# Two-discharge law for induction charging

**Question.** A neutral, isolated device lies near an object held at potential $V_s$. It is grounded briefly, isolated again, and the object is then removed. Find the device potential before grounding and after removal, and the charge and energy of the two possible discharges. Adapt the result to an object with fixed charge, and apply it to a wafer on insulating pins below a charged quartz part.

## Premises and conventions

1. Potentials are measured from ground. The device is a conductor with a single potential $V$ and net charge $Q$.
2. The fields are electrostatic and the dielectrics linear. The device has capacitance $C_m>0$ to the object and $C_g>0$ to ground, and no other capacitance.
3. The device starts with $Q=0$. No charge leaks from it while it is isolated.
4. The grounding contact lasts until $V=0$ and is opened while the object is still in place. Opening it transfers no charge.
5. Removal takes the capacitance between device and object to zero. The device then has capacitance $C_{g2}>0$ to ground.
6. A discharge charge $q$ is counted positive when it flows from device to ground.

## (a) Potential before grounding

Each capacitance contributes its value times the potential difference across it, so the device charge is

$$Q=C_m(V-V_s)+C_gV. \tag{1}$$

Setting $Q=0$ gives $(C_m+C_g)V=C_mV_s$, hence

$$V_1=\frac{C_m}{C_m+C_g}\,V_s. \tag{2}$$

The neutral device therefore has a potential of the same sign as $V_s$.

## (b) Charge left by grounding

Contact with ground sets $V=0$. Equation (1) then gives

$$Q_0=-C_mV_s. \tag{3}$$

The device had no charge before, so the charge that flowed to ground is

$$q_1=0-Q_0=+C_mV_s.$$

By premise 4, $Q_0$ stays on the device when the contact opens.

## (c) Potential after removal

Let the capacitances at an intermediate position of the object be $C_m'$ and $C_g'$. The isolated device keeps its charge, so

$$C_m'(V-V_s)+C_g'V=-C_mV_s,$$

$$V=\frac{C_m'-C_m}{C_m'+C_g'}\,V_s. \tag{4}$$

At the starting position $C_m'=C_m$, and (4) gives $V=0$. At the end $C_m'=0$ and $C_g'=C_{g2}$, which gives

$$\boxed{V_2=-\frac{C_m}{C_{g2}}\,V_s} \tag{5}$$

A second contact with ground brings the charge from $Q_0$ to zero. The charge that flows to ground is

$$q_2=Q_0=-C_mV_s=-q_1.$$

The two discharges carry equal charges of opposite sign. Dividing (5) by (2) gives

$$\frac{V_2}{V_1}=-\frac{C_m+C_g}{C_{g2}}. \tag{6}$$

The second potential has the larger magnitude when $C_{g2}<C_m+C_g$.

If the contact instead stays closed during removal, $V=0$ throughout and $Q=-C_m'V_s$ goes to zero with $C_m'$. No charge is then left for a second discharge.

## (d) Energy delivered to the discharge path

Let $C$ be the slope $dQ/dV$ during a discharge. After a charge $q$ has left, the device potential is $V_i-q/C$, where $V_i$ is the initial potential. The discharge ends at $q=CV_i$, so the energy delivered to the path is

$$W=\int_0^{CV_i}\left(V_i-\frac{q}{C}\right)dq=\frac{CV_i^2}{2}=\frac{Q_0^2}{2C}. \tag{7}$$

The last form holds for both discharges because each carries a charge of magnitude $|Q_0|$. By (1), $C=C_m+C_g$ in the first discharge; in the second, $C=C_{g2}$. Hence

$$\frac{W_2}{W_1}=\frac{C_m+C_g}{C_{g2}}.$$

## (e) Object with fixed charge

A charged insulator keeps its charge, so its surface potential changes when the device is grounded. Let its charged face have fixed charge $Q_s$, a single potential $U$, and capacitance $C_s$ to ground. The face obeys

$$Q_s=C_m(U-V)+C_sU,
\qquad
U=\frac{Q_s+C_mV}{C_m+C_s}. \tag{8}$$

Equation (1) still holds with $U$ in place of $V_s$. Inserting (8) gives

$$Q=C_tV-\frac{C_mQ_s}{C_m+C_s},
\qquad
C_t=C_g+\frac{C_mC_s}{C_m+C_s}. \tag{9}$$

The three states follow from (9):

- **Isolated and neutral,** $Q=0$:

$$V_1=\frac{C_mQ_s}{C_g(C_m+C_s)+C_mC_s}. \tag{10}$$

- **Grounded,** $V=0$:

$$U_0=\frac{Q_s}{C_m+C_s},\qquad Q_0=-C_mU_0. \tag{11}$$

- **Isolated, object removed:**

$$V_2=\frac{Q_0}{C_{g2}}=-\frac{C_m}{C_{g2}}\,U_0. \tag{12}$$

The law (5) thus keeps its form if $V_s$ is the face potential while the device is grounded. Before grounding, (8) gives the face potential

$$U_1=U_0+\frac{C_m}{C_m+C_s}V_1. \tag{13}$$

Since $V_1$ has the sign of $Q_s$, $|U_1|>|U_0|$. Using $U_1$ in (5) would overstate $|V_2|$. Equation (7) remains valid, with $C=C_t$ for the first discharge and $C=C_{g2}$ for the second.

## (f) Illustration: wafer below a charged quartz part

A wafer of diameter 300 mm rests on insulating pins above a grounded chuck at 300 K. The quartz part is modelled as a crystalline disc of the same diameter, with its $c$ axis normal to its faces. Its upper face touches a grounded metal plate, and its lower face carries a uniform fixed charge.

The assumed model parameters are:

- quartz thickness $t=$ 5 mm;
- gap between quartz and wafer $d_m=$ 5 mm;
- gap between wafer and chuck $d_g=$ 2 mm;
- surface charge density $\sigma=$ 1 nC/cm²;
- gap between wafer and chuck after removal and pin lift $d_{g2}=$ 10 mm.

The static dielectric constant of quartz parallel to $c$ is $\varepsilon_r=$ 4.6368 (compiled value, Crystal data cards).

The wafer is treated as a conductor. Fields are taken as uniform between facing surfaces and zero elsewhere, and the pins are left out of the capacitances. The quartz part and its metal plate are removed together after the grounding contact has opened. The pins then lift the isolated wafer.

With $A=\pi D^2/4$, where $D$ is the wafer diameter, the model gives

$$C_m=\frac{\varepsilon_0A}{d_m},\quad
C_g=\frac{\varepsilon_0A}{d_g},\quad
C_s=\frac{\varepsilon_0\varepsilon_rA}{t},\quad
C_{g2}=\frac{\varepsilon_0A}{d_{g2}},\quad
Q_s=\sigma A.$$

The capacitances are $C_m=$ 125 pF, $C_g=$ 313 pF, $C_s=$ 580 pF and $C_{g2}=$ 62.6 pF. The fixed charge is $Q_s=$ 707 nC, and (9) gives $C_t=$ 416 pF.

| Quantity | Equation | Value |
|---|---|---|
| Wafer potential before grounding, $V_1$ | (10) | 302 V |
| Face potential before grounding, $U_1$ | (13) | 1060 V |
| Face potential with wafer grounded, $U_0$ | (11) | 1000 V |
| Charge left on wafer, $Q_0$ | (11) | −125 nC |
| Wafer potential after removal and lift, $V_2$ | (12) | −2000 V |
| Energy of first discharge, $W_1$ | (7) | 1.89 × 10⁻⁵ J |
| Energy of second discharge, $W_2$ | (7) | 1.26 × 10⁻⁴ J |

In this model the second discharge starts from a potential of opposite sign. Its initial magnitude and its energy both exceed those of the first by the factor $C_t/C_{g2}=$ 6.65, while the magnitude of the transferred charge is the same.

Both wafer potentials move towards zero as the quartz part is held farther away during grounding, but $V_1$ stays positive and $V_2$ negative, with $V_2$ the larger in magnitude throughout the plotted range. The curves show (10) and (12) against the gap $d_m$, with $t=$ 5 mm, $d_g=$ 2 mm, $d_{g2}=$ 10 mm and $\sigma=$ 1 nC/cm² held fixed.

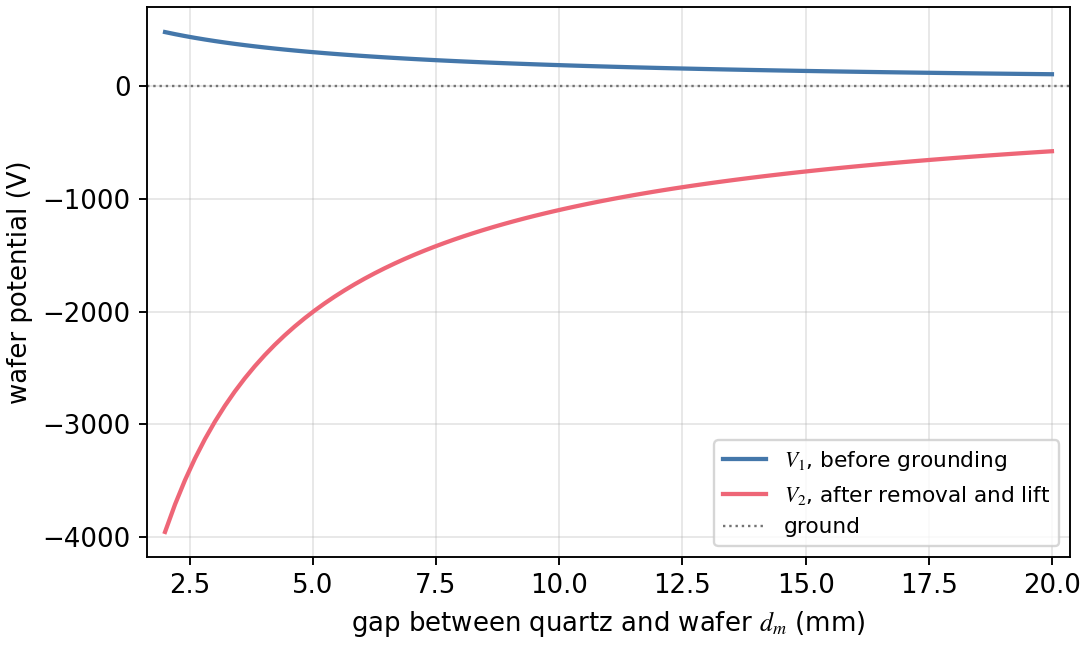

